# Thomas-Fermi electrode correction to equivalent oxide thickness

A gate metal holds its charge in a layer of finite depth. The potential drop across that layer acts as a capacitor in series with the oxide. For a thick metal in the local linear model, the added equivalent oxide thickness is

$$
\Delta_{\rm EOT}=\frac{\varepsilon_{\rm SiO_2}\lambda}{\varepsilon_b},\qquad 
\lambda=\sqrt{\frac{\varepsilon_b}{q^2D}} .
$$

The derivation finds the charge response of the metal, solves Poisson's equation, and adds up the potential drops between the two terminals.

## Conventions

- $q>0$ is the elementary charge, so an electron at electrostatic potential $\Phi$ has electrostatic energy $-q\Phi$.
- $D$ is the density of states at the Fermi level, per unit energy and unit volume, with both spins counted.
- $\varepsilon_b$ is the absolute permittivity of the metal's background. It contains the polarization that is not already counted in the mobile charge described by $D$.
- $\varepsilon_{\rm ox}$ and $\varepsilon_{\rm SiO_2}$ are the absolute permittivities of the gate oxide and of the reference oxide.
- All charges $Q$ and capacitances $C$ are per unit area.
- The equivalent oxide thickness of a stack with capacitance $C$ is ${\rm EOT}=\varepsilon_{\rm SiO_2}/C$.

The oxide fills $-t<x<0$ and the gate metal fills $0<x<d$. The counter electrode lies at $x<-t$.

## Premises

1. The stack is uniform in the plane, so all fields depend on $x$ alone.
2. The metal is uniform up to $x=0$. Its electrons obey a local relation between density and chemical potential, with zero-temperature occupation.
3. The density of states equals $D$ throughout the energy interval swept by the local chemical potential. A later section replaces this premise by a sloping density of states.
4. No current flows in the metal, so its electrochemical potential is uniform.
5. The oxide is a linear dielectric without space charge, and there is no sheet charge at $x=0$.
6. Interface dipoles produce potential steps that do not depend on $Q$.
7. The counter electrode carries its charge $-Q$ as a sheet at $x=-t$, and its internal potential drop does not depend on $Q$. This isolates the correction from the gate metal.
8. The field vanishes at the back face $x=d$. The whole gate charge $Q$ therefore faces the oxide.

## Step 1: charge response of the metal

Let $\mu_0$ be the chemical potential at which the electrons neutralize the positive background. The uniform electrochemical potential of the metal is

$$
\bar\mu_m=\mu(x)-q\Phi(x).
$$

Define a reference potential $\Phi_m$ by $\bar\mu_m=\mu_0-q\Phi_m$, and let $\phi(x)=\Phi(x)-\Phi_m$. Equating the two expressions for $\bar\mu_m$ gives

$$
\mu(x)=\mu_0+q\phi(x).
$$

Where $\phi$ is positive, electron states are lowered in energy and more of them are filled. The excess electron density follows by counting the states between $\mu_0$ and $\mu(x)$:

$$
\delta n(x)=\int_{\mu_0}^{\mu_0+q\phi(x)}D\,dE=qD\,\phi(x).
$$

Each excess electron carries charge $-q$, so the charge density is

$$
\rho(x)=-q\,\delta n(x)=-q^2D\,\phi(x).
$$

## Step 2: the screening equation

Poisson's equation in the metal is $\varepsilon_b\phi''=-\rho$. Inserting the charge density gives

$$
\varepsilon_b\phi''=q^2D\,\phi
\quad\Longrightarrow\quad
\phi''=\frac{\phi}{\lambda^2},\qquad
\lambda=\sqrt{\frac{\varepsilon_b}{q^2D}} .
$$

The units confirm the form: $q^2D$ has units of F/m³ and $\varepsilon_b$ has units of F/m, so their ratio is an area.

## Step 3: boundary conditions and potential

The condition $\phi'(d)=0$ selects the solution

$$
\phi(x)=A\cosh\frac{d-x}{\lambda}.
$$

The second condition comes from integrating Poisson's equation over the metal:

$$
Q=\int_0^d\rho\,dx=-\varepsilon_b\left[\phi'(d)-\phi'(0)\right]=\varepsilon_b\phi'(0).
$$

Since $\phi'(0)=-(A/\lambda)\sinh(d/\lambda)$, the amplitude is $A=-Q\lambda/[\varepsilon_b\sinh(d/\lambda)]$. Hence

$$
\phi(x)=-\frac{Q\lambda}{\varepsilon_b}\,
\frac{\cosh[(d-x)/\lambda]}{\sinh(d/\lambda)},
\qquad
\phi(0)=-\frac{Q\lambda}{\varepsilon_b}\coth\frac d\lambda .
$$

The sign has a direct meaning. A positive gate charge is a deficit of electrons, and a deficit requires $\phi<0$ in the screening layer.

## Step 4: from potential drops to gate voltage

The gate voltage is set by the difference in electrochemical potential between the terminals:

$$
V=-\frac{\bar\mu_m-\bar\mu_c}{q}.
$$

Here $\bar\mu_c=\mu_{0c}-q\Phi_c$ belongs to the counter electrode, with $\mu_{0c}$ and $\Phi_c$ defined as for the gate. Substitution gives

$$
V=\Phi_m-\Phi_c-\frac{\mu_0-\mu_{0c}}q .
$$

The difference $\Phi_m-\Phi_c$ is the sum of the drops met along the path from the counter electrode to the gate reference.

**Oxide.** With no sheet charge at $x=0$, the normal displacement is continuous there. This gives $\varepsilon_{\rm ox}\Phi'(0^-)=\varepsilon_b\phi'(0^+)=Q$. With no oxide space charge, $\Phi'$ is constant across the oxide, and the drop is

$$
\Phi(0^-)-\Phi(-t^+)=\frac{Qt}{\varepsilon_{\rm ox}} .
$$

**Metal.** The drop from the metal side of the interface to the gate reference is

$$
\Phi_m-\Phi(0^+)=-\phi(0)=\frac{Q\lambda}{\varepsilon_b}\coth\frac d\lambda .
$$

**Remaining terms.** The interface dipole steps, the drop inside the counter electrode and the difference $\mu_0-\mu_{0c}$ do not depend on $Q$. Collect them in a constant $V_0$. Then

$$
V=V_0+Q\left[\frac t{\varepsilon_{\rm ox}}+\frac{\lambda}{\varepsilon_b}\coth\frac d\lambda\right].
$$

A change in work function or in a fixed dipole shifts $V_0$ and leaves the slope $dV/dQ$ unchanged.

## Step 5: series capacitance and the thick-metal limit

The differential capacitance is $C=dQ/dV$, so

$$
\frac1C=\frac1{C_{\rm ox}}+\frac1{C_m(d)},\qquad
C_{\rm ox}=\frac{\varepsilon_{\rm ox}}t,\qquad
C_m(d)=\frac{\varepsilon_b}\lambda\tanh\frac d\lambda .
$$

For $d/\lambda\to\infty$ the hyperbolic tangent tends to 1. The shortfall at finite thickness is bounded by

$$
1-\tanh\frac d\lambda=\frac{2}{1+e^{2d/\lambda}}<2e^{-2d/\lambda}.
$$

The thick metal therefore contributes

$$
C_m=\frac{\varepsilon_b}{\lambda}=\sqrt{\varepsilon_b q^2D},
$$

and its potential profile becomes $\phi(x)=-(Q\lambda/\varepsilon_b)e^{-x/\lambda}$.

Multiplying $1/C$ by $\varepsilon_{\rm SiO_2}$ gives the equivalent thickness of the complete stack:

$$
\boxed{{\rm EOT}=\frac{\varepsilon_{\rm SiO_2}}{\varepsilon_{\rm ox}}\,t
+\frac{\varepsilon_{\rm SiO_2}}{\varepsilon_b}\,\lambda}
$$

The second term is the electrode correction. In terms of the material parameters it reads

$$
\Delta_{\rm EOT}=\frac{\varepsilon_{\rm SiO_2}}{\sqrt{\varepsilon_b q^2D}} .
$$

Three consequences follow.

- The correction contains neither $t$ nor $\varepsilon_{\rm ox}$. Thinning the oxide, or raising its permittivity, lowers the first term and leaves the second in place.
- A larger $D$ reduces the correction as $D^{-1/2}$.
- A larger $\varepsilon_b$ lengthens $\lambda$ as $\varepsilon_b^{1/2}$ but reduces the correction as $\varepsilon_b^{-1/2}$, because the field in the screening layer falls faster than the layer widens.

The fraction of the oxide capacitance lost to the electrode is

$$
1-\frac C{C_{\rm ox}}=\frac{C_{\rm ox}}{C_{\rm ox}+C_m}=\frac{\Delta_{\rm EOT}}{\rm EOT}.
$$

## Step 6: two checks on the electrode term

**Charge centroid.** In the thick metal, $\rho(x)=(Q/\lambda)e^{-x/\lambda}$. Its mean depth is

$$
\frac1Q\int_0^\infty x\,\rho(x)\,dx=\lambda .
$$

A charge sheet $Q$ at depth $\lambda$ in a medium of permittivity $\varepsilon_b$ would add the voltage $Q\lambda/\varepsilon_b$. This equals the metal drop found above.

**Stored energy.** The electric field in the metal stores

$$
U_{\rm field}=\int_0^\infty\frac{\varepsilon_b\phi'^2}2dx
=\frac{Q^2}{2\varepsilon_b}\int_0^\infty e^{-2x/\lambda}dx
=\frac{Q^2\lambda}{4\varepsilon_b}.
$$

Filling or emptying states also costs energy. Measured from $\mu_0$, this cost per volume is

$$
\int_0^{q\phi}D\,\epsilon\,d\epsilon=\frac{q^2D\phi^2}2=\frac{\varepsilon_b\phi^2}{2\lambda^2}.
$$

Its integral over the metal is

$$
U_{\rm fill}=\frac{Q^2}{2\varepsilon_b}\int_0^\infty e^{-2x/\lambda}dx=\frac{Q^2\lambda}{4\varepsilon_b}.
$$

The sum is $Q^2\lambda/(2\varepsilon_b)=Q^2/(2C_m)$, as required for a capacitor $C_m$. Field energy and state filling contribute equally to the electrode's inverse capacitance.

## Step 7: leading effect of a sloping density of states

Now replace premise 3 by a density of states that is smooth near $\mu_0$, with value $D$ and relative slope $\gamma=D'/D$ there. Counting states to second order gives

$$
\delta n=D\left[q\phi+\frac{\gamma}{2}(q\phi)^2\right].
$$

Take the thick metal, where $\phi$ and $\phi'$ vanish at great depth. Multiply $\varepsilon_b\phi''=q\,\delta n$ by $\phi'$ and integrate over the metal. With $\varepsilon_b\phi'(0)=Q$ the result is

$$
\frac{Q^2}{2\varepsilon_b}=q\int_0^{\phi(0)}\delta n(\phi)\,d\phi .
$$

Let $s=-\phi(0)$ be the metal's voltage drop. The integral then yields

$$
Q^2=C_m^2s^2\left(1-\frac{\gamma qs}{3}\right),\qquad C_m=\sqrt{\varepsilon_bq^2D}.
$$

The root with the same sign as $s$ is $Q=C_ms(1-\gamma qs/6)$ to second order in $s$. Differentiating and inverting gives the metal's inverse differential capacitance to first order in $Q$:

$$
\frac{ds}{dQ}=\frac1{C_m}\left(1+\frac{\gamma qs}{3}\right)
=\frac1{C_m}\left(1+\frac{\gamma qQ}{3C_m}\right).
$$

At $Q=0$ the linear result is recovered for any slope. For $\gamma>0$, positive gate charge moves the local chemical potential toward a lower density of states and increases the electrode correction. Negative gate charge decreases it.

## Numerical illustration: Al gate on Al₂O₃

**Oxide.** Take a corundum Al₂O₃ layer of thickness $t=$ 3 nm with its $c$ axis normal to the interfaces. The field then lies along $c$. The layer is assigned the compiled bulk static dielectric constant for this direction, 11.614 (Stokey, 2021).

**Gate.** The Al gate, of thickness $d=$ 20 nm, is represented by a model metal with an assumed density of states $D=$ 2 × 10²² eV⁻¹ cm⁻³ and an assumed relative background permittivity of 1. The reference oxide has an assumed relative permittivity of 3.9. The results below belong to this model stack.

**Screening length.** The formula of Step 2 gives

$$
\lambda=\sqrt{\frac{\varepsilon_b}{q^2D}},
$$

which evaluates to 0.0526 nm. The ratio $d/\lambda$ is 380, and the bound of Step 5 with this ratio justifies the thick-metal formula.

**Capacitances and equivalent thicknesses.**

| Quantity | Formula | Value |
|---|---|---|
| Oxide capacitance | $\varepsilon_{\rm ox}/t$ | 0.0343 F/m² |
| Electrode capacitance | $\varepsilon_b/\lambda$ | 0.168 F/m² |
| Series capacitance | $(1/C_{\rm ox}+1/C_m)^{-1}$ | 0.0285 F/m² |
| Oxide part of EOT | $\varepsilon_{\rm SiO_2}t/\varepsilon_{\rm ox}$ | 1.01 nm |
| Electrode correction | $\varepsilon_{\rm SiO_2}\lambda/\varepsilon_b$ | 0.205 nm |
| Total EOT | sum of the two parts | 1.21 nm |

The electrode removes 16.9 % of the oxide capacitance. To produce the same series term, the Al₂O₃ layer would have to be thicker by $\varepsilon_{\rm ox}\lambda/\varepsilon_b$, which is 0.611 nm.

Step 5 gives the lost fraction $\Delta_{\rm EOT}/{\rm EOT}$, plotted here against the oxide thickness for three densities of states, the middle one being that of the model metal. The relative permittivities are held at 11.614 for the oxide and 1 for the metal background. The loss grows as the oxide is thinned, and at every thickness it is larger for a smaller $D$.

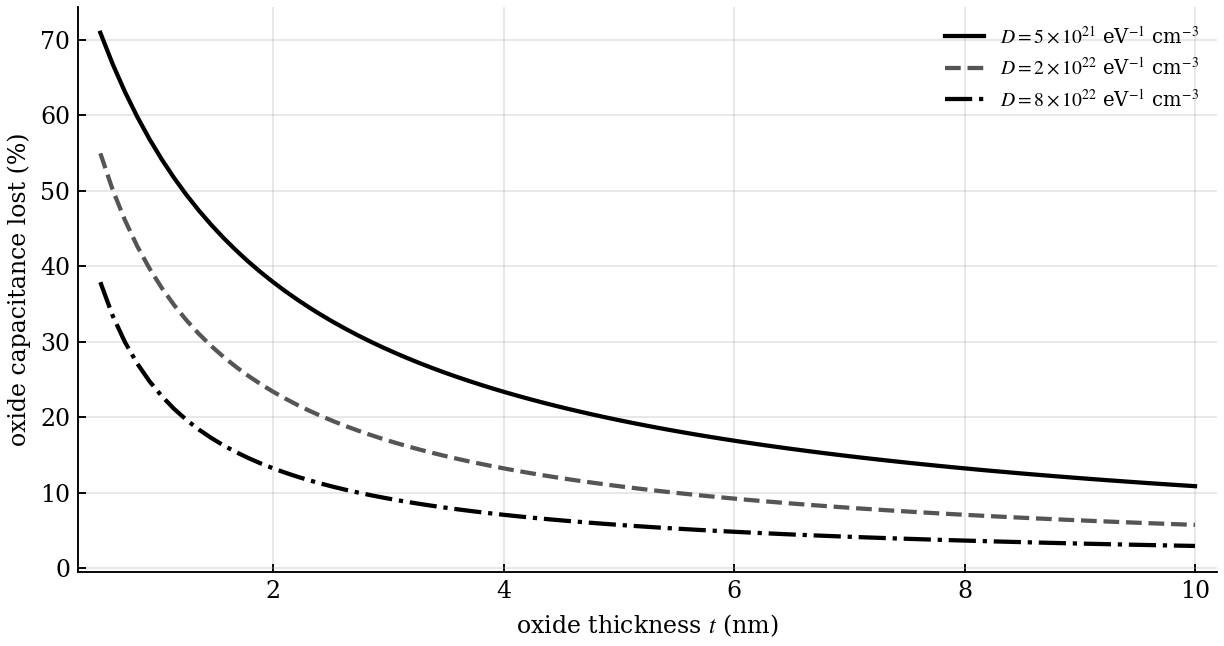

**Effect of bias.** Let the charge $Q$ be positive and produce a drop of 1 V across the oxide. Then $Q=C_{\rm ox}V_{\rm ox}$ is 0.0343 C/m², and the linear metal drop $Q/C_m$ is 0.204 V. With an assumed relative slope $\gamma=$ 0.05 eV⁻¹, the first-order formula of Step 7 raises the electrode correction by 0.339 %. The correction at this bias becomes 0.206 nm, compared with 0.205 nm in the linear model.